\section*{Trapped-charge centroid from two injection polarities: limits and scaling}

\textbf{Problem.} Negative gate stress leaves holes trapped in the oxide of a 4H-SiC MOS capacitor, near the SiC. At constant current the gate voltage shifts by a magnitude $V_s$ for electron injection from the semiconductor and $V_g$ for electron injection from the gate. Find the sheet density and centroid of the charge, the dimensionless groups, their limits and the crossovers.

\subsection*{Premises}

The oxide is planar, with permittivity $\varepsilon$, the gate at $z=0$ and the SiC at $z=d$. The trapped charge density $\rho(z)\ge0$ stays fixed during the measurement. Its sheet density is $Q=\int\rho\,dz$, its centroid from the gate is $x=Q^{-1}\int z\rho\,dz$, and its depth from the SiC is $t=d-x$. The electrodes are ideal, so gate-voltage shifts equal shifts of the oxide voltage $V$, the potential at $z=0$ minus that at $z=d$.

The current is taken to be a fixed decreasing function of the WKB exponent
\begin{equation}
S=\frac{2\sqrt{2mq}}{\hbar}\int\sqrt{U(y)}\,dy .
\end{equation}
Here $m$ is the tunnelling mass, $q$ the elementary charge, and $qU$ the barrier, without image force, at distance $y$ from the emitter. The integral ends at the zero of $U$, assumed to lie inside the oxide.

The barrier heights are $q\Phi$ at the SiC and $q\Phi_g$ at the gate. In the uncharged oxide the chosen current requires field magnitudes $F_0$ and $F_g$, giving tunnelling lengths $\ell=\Phi/F_0$ and $\ell_g=\Phi_g/F_g$. We require $Q/\varepsilon<F_0$ and $Q/\varepsilon<F_g$, so the field does not reverse, and all charge farther than $\ell_g$ from the gate.

\subsection*{(a) Charge beyond both tunnelling lengths}

With $E$ positive toward the SiC, Gauss's law gives $E(z)=E(0)+\varepsilon^{-1}\int_0^z\rho\,dz'$. Integration across the oxide yields
\begin{equation}\label{eq:V}
V=E(0)\,d+\frac{Q(d-x)}{\varepsilon}=E(d)\,d-\frac{Qx}{\varepsilon}.
\end{equation}
If neither barrier contains charge, constant current means constant emitter field. Injection from the SiC ($V>0$) fixes $E(d)$, and injection from the gate ($V<0$) fixes $E(0)$. In both cases $|V|$ falls, by $V_s=Qx/\varepsilon$ and $V_g=Q(d-x)/\varepsilon$ respectively. Hence
\begin{equation}\label{eq:main}
\boxed{x=d\,\frac{V_s}{V_s+V_g},\qquad Q=\frac{\varepsilon\,(V_s+V_g)}{d}}
\end{equation}
for any shape of the distribution within these premises.

\subsection*{(b) Dimensional analysis}

The prefactor of $S$ cancels when charged and uncharged oxides are compared. For a thin sheet this leaves $Q$, $\varepsilon$, $d$, $t$, $\Phi$ and $F_0$, built from charge, length and voltage. Six quantities and three dimensions give three groups:
\begin{equation}
\xi=\frac td,\qquad s=\frac t\ell,\qquad \eta=\frac{Q}{\varepsilon F_0}<1 .
\end{equation}
The voltage scale is $Qd/\varepsilon$. For $s\ge1$, part (a) shows that the scaled shifts depend on $\xi$ alone. Near the SiC, $V_g/V_s=\xi/(1-\xi)=\xi+\xi^2+\dots$; near the gate, $V_s/V_g=(1-\xi)+(1-\xi)^2+\dots$. The shifts cross at $\xi=1/2$.

\subsection*{(c) A sheet inside the tunnelling barrier}

For $s<1$, let the field at the emitting SiC be $fF_0$. Beyond the sheet it is $(f-\eta)F_0$, and the barrier at the sheet is $U=\Phi v^2$, with $v=\sqrt{1-sf}$. Integrating $\sqrt U$ over the two linear pieces and equating the sum to the uncharged value $2\Phi^{3/2}/(3F_0)$ gives
\begin{equation}
\frac{1-v^3}{f}+\frac{v^3}{f-\eta}=1 .
\end{equation}
Substituting $f=1+\eta g$ produces the parametric solution
\begin{equation}\label{eq:g}
v^3=g\,(1-\eta+\eta g),\qquad s=\frac{1-v^2}{1+\eta g}.
\end{equation}
As $g$ rises from 0 to 1, $v$ rises from 0 to 1 and $s$ falls monotonically from 1 to 0. Each depth therefore has one solution. For $s\ge1$ we set $g=0$.

The emitter field has risen by $gQ/\varepsilon$, while gate injection is as in part (a). Equation \eqref{eq:V} gives
\begin{equation}\label{eq:shifts}
V_s=\frac{Qd}{\varepsilon}(1-\xi-g),\qquad V_g=\frac{Qd}{\varepsilon}\,\xi .
\end{equation}
Inserting these readings in \eqref{eq:main} returns an apparent density and depth
\begin{equation}\label{eq:app}
Q_a=Q(1-g),\qquad t_a=\frac{t}{1-g},
\end{equation}
so $g$ is the fraction of charge missed. Since \eqref{eq:g} implies $1-v^3=(1-g)(1+\eta g)$,
\begin{equation}\label{eq:tau}
\tau\equiv\frac{t_a}{\ell}=\frac{1-v^2}{1-v^3}=\frac{1+v}{1+v+v^2}.
\end{equation}
Every sheet with $0<t<\ell$ thus appears between $2\ell/3$ and $\ell$. Its centroid is misplaced by less than $\ell$, and $t_a<d$ confirms that $V_s$ in \eqref{eq:shifts} is positive.

\subsection*{(d) Limits and crossovers}

Eliminating $v$ from \eqref{eq:g} gives the equation to expand:
\begin{equation}\label{eq:imp}
g\,(1-\eta+\eta g)=\bigl[1-s(1+\eta g)\bigr]^{3/2}.
\end{equation}

\textbf{Shallow sheet, $s\ll1$.} Put $1-g=as+bs^2+\dots$. First order gives $a=3/2$. Second order gives $\eta a^2-b(1+\eta)=\frac32\eta a+\frac38(1+\eta)^2$, so $b=-\frac38(1+\eta)$ and
\begin{equation}\label{eq:shallow}
\frac{Q_a}{Q}=\frac{3s}{2}\Bigl[1-\frac{1+\eta}{4}s+O(s^2)\Bigr],\qquad
t_a=\frac{2\ell}{3}\Bigl[1+\frac{1+\eta}{4}s+O(s^2)\Bigr].
\end{equation}
At leading order both shifts measure the product $Qt$, and their ratio tends to $3d/(2\ell)-1$, independent of the charge and its depth.

\textbf{Sheet near the barrier exit, $r=1-s\ll1$.} The right side of \eqref{eq:imp} is $(r-\eta sg)^{3/2}$. One iteration from $g=r^{3/2}/(1-\eta)$ gives
\begin{equation}
g=\frac{r^{3/2}}{1-\eta}\Bigl[1-\frac{3\eta\sqrt r}{2(1-\eta)}+O(r)\Bigr].
\end{equation}
The correction is small for $r\ll(1-\eta)^2/\eta^2$. The result joins part (a) continuously at $s=1$.

\textbf{Weak charge, $\eta\ll1$.} Linearising \eqref{eq:imp} about $g_0=(1-s)^{3/2}$ gives
\begin{equation}
g=g_0\Bigl[1+\eta\Bigl(1-g_0-\frac32s\sqrt{1-s}\Bigr)+O(\eta^2)\Bigr].
\end{equation}
The missed fraction therefore stays finite as $Q\to0$.

\textbf{Strong charge, $\eta\to1$.} Expanding \eqref{eq:g} at fixed $g>0$, to first order in $1-\eta$,
\begin{equation}
s\simeq s_*+(1-\eta)\,\frac{gs_*-\frac23g^{1/3}(1-g)}{1+g},\qquad s_*=\frac{1-g^{4/3}}{1+g}.
\end{equation}
In the limit, $r=(g+g^{4/3})/(1+g)$, so $g=r-r^{4/3}+\dots$ near the exit. The $3/2$ power gives way to a linear onset.

\textbf{Crossover.} Half the charge is missed when $g=1/2$, that is, at
\begin{equation}
\boxed{s_{1/2}=\frac{1-(1/2-\eta/4)^{2/3}}{1+\eta/2}}
\end{equation}
This equals 0.370 for $\eta\to0$ and 0.402 for $\eta\to1$. Because $g$ does not contain $d$, a thicker oxide at the same $F_0$ leaves the missed fraction and the crossover depth unchanged.

Solving \eqref{eq:g} for $g$ at each depth joins these limits, as the plot of $Q_a/Q=1-g$ against $s$ shows for $\eta\to0$, $\eta=1/2$ and $\eta\to1$. All three curves start along the shallow-sheet line $3s/2$, pass one half between $s$ = 0.370 and 0.402, and reach the full charge at the barrier exit $s=1$. The missed fraction is thus set mainly by the depth, and a stronger charge raises it only modestly.

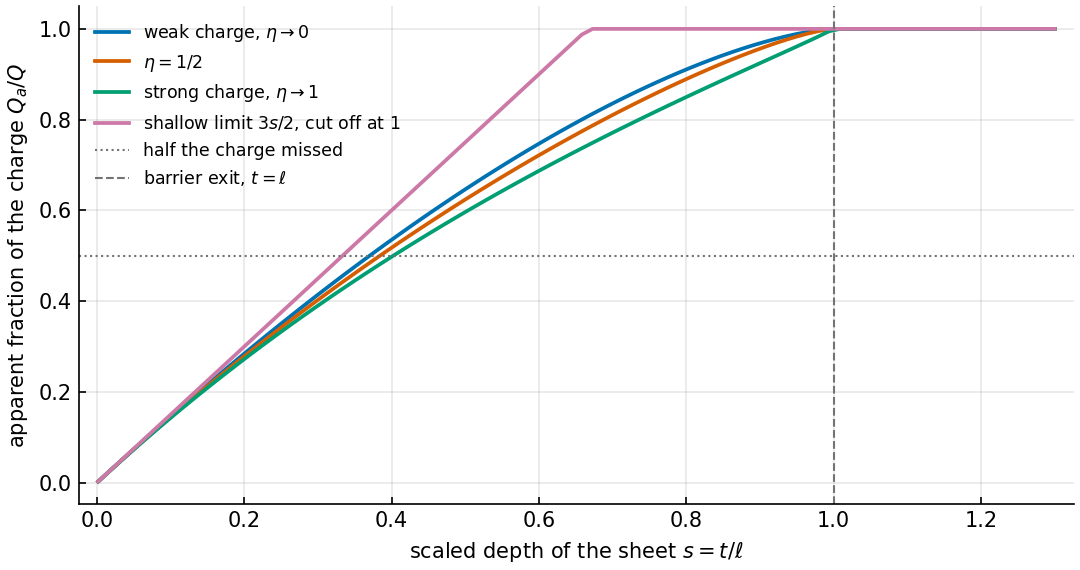

\subsection*{(e) Recovering the true values}

For a single sheet, a reading $\tau\ge1$ means that \eqref{eq:main} applies directly. For $2/3<\tau<1$, equation \eqref{eq:tau} is a quadratic in $v$. Its positive root, with $\eta(1-g)=Q_a/(\varepsilon F_0)$ in \eqref{eq:g}, gives
\begin{equation}\label{eq:inv}
v=\frac{1-\tau+\sqrt{(1-\tau)(1+3\tau)}}{2\tau},\qquad
g=\frac{v^3}{1-Q_a/(\varepsilon F_0)}.
\end{equation}
Then $Q=Q_a/(1-g)$ and $t=t_a(1-g)$.

\subsection*{(f) Numbers for a model oxide on SiC}

Assume $d$ = 50 nm, relative permittivity 3.9, $\Phi$ = 2.7 V, $F_0$ = 6 MV/cm, $\Phi_g$ = 3.2 V, $F_g$ = 8 MV/cm and a hole sheet with $Q/q$ = 2 × 10¹² cm$^{-2}$. The following results belong to this model.

The scales are $\ell$ = 4.50 nm, $\ell_g$ = 4 nm, $Qd/\varepsilon$ = 4.64 V and $\eta$ = 0.155. The crossover lies at a depth of 1.68 nm. Equations \eqref{eq:g}--\eqref{eq:app} give, for five chosen depths:

\begin{center}
\begin{tabular}{cccccc}
$t$ (nm) & $s$ & $V_s$ (V) & $V_g$ (V) & $Q_a/Q$ & $t_a$ (nm)\\
\hline
0.5 & 0.111 & 0.702 & 0.0464 & 0.161 & 3.10\\
1 & 0.222 & 1.35 & 0.0928 & 0.312 & 3.21\\
2 & 0.444 & 2.51 & 0.186 & 0.580 & 3.45\\
3 & 0.667 & 3.44 & 0.278 & 0.800 & 3.75\\
6 & 1.33 & 4.08 & 0.557 & 1 & 6\\
\end{tabular}
\end{center}

The last row has $s>1$, and \eqref{eq:main} returns the true values. At $t$ = 1 nm it returns less than half the charge; the expansion \eqref{eq:shallow} gives $Q_a/Q\approx$ 0.312. Applying \eqref{eq:inv} to that row gives $v$ = 0.868 and $g$ = 0.688, which restore $t$ = 1 nm and $Q/q$ = 2.00 × 10¹² cm$^{-2}$.

Finally, suppose that holes emitted from the SiC carry the negative-bias current. An assumed oxide gap of 9 eV and the 4H-SiC gap of 3.26 eV (compiled value, Deguchi 2016) leave, after subtracting $q\Phi$, a hole barrier of 3.04 eV. At an assumed emission field equal to $F_0$, its tunnelling length is 5.07 nm. For deeper charge both polarities fix $E(d)$, so by \eqref{eq:V} both shifts have magnitude $Qx/\varepsilon$. Equation \eqref{eq:main} then returns $d/2$ whatever the centroid, and $Q_a/Q=2x/d$, which is 1.76 for the last row. The sign identifies this case: trapped holes raise $|V|$ for hole emission from the SiC and lower it for electron emission from the gate.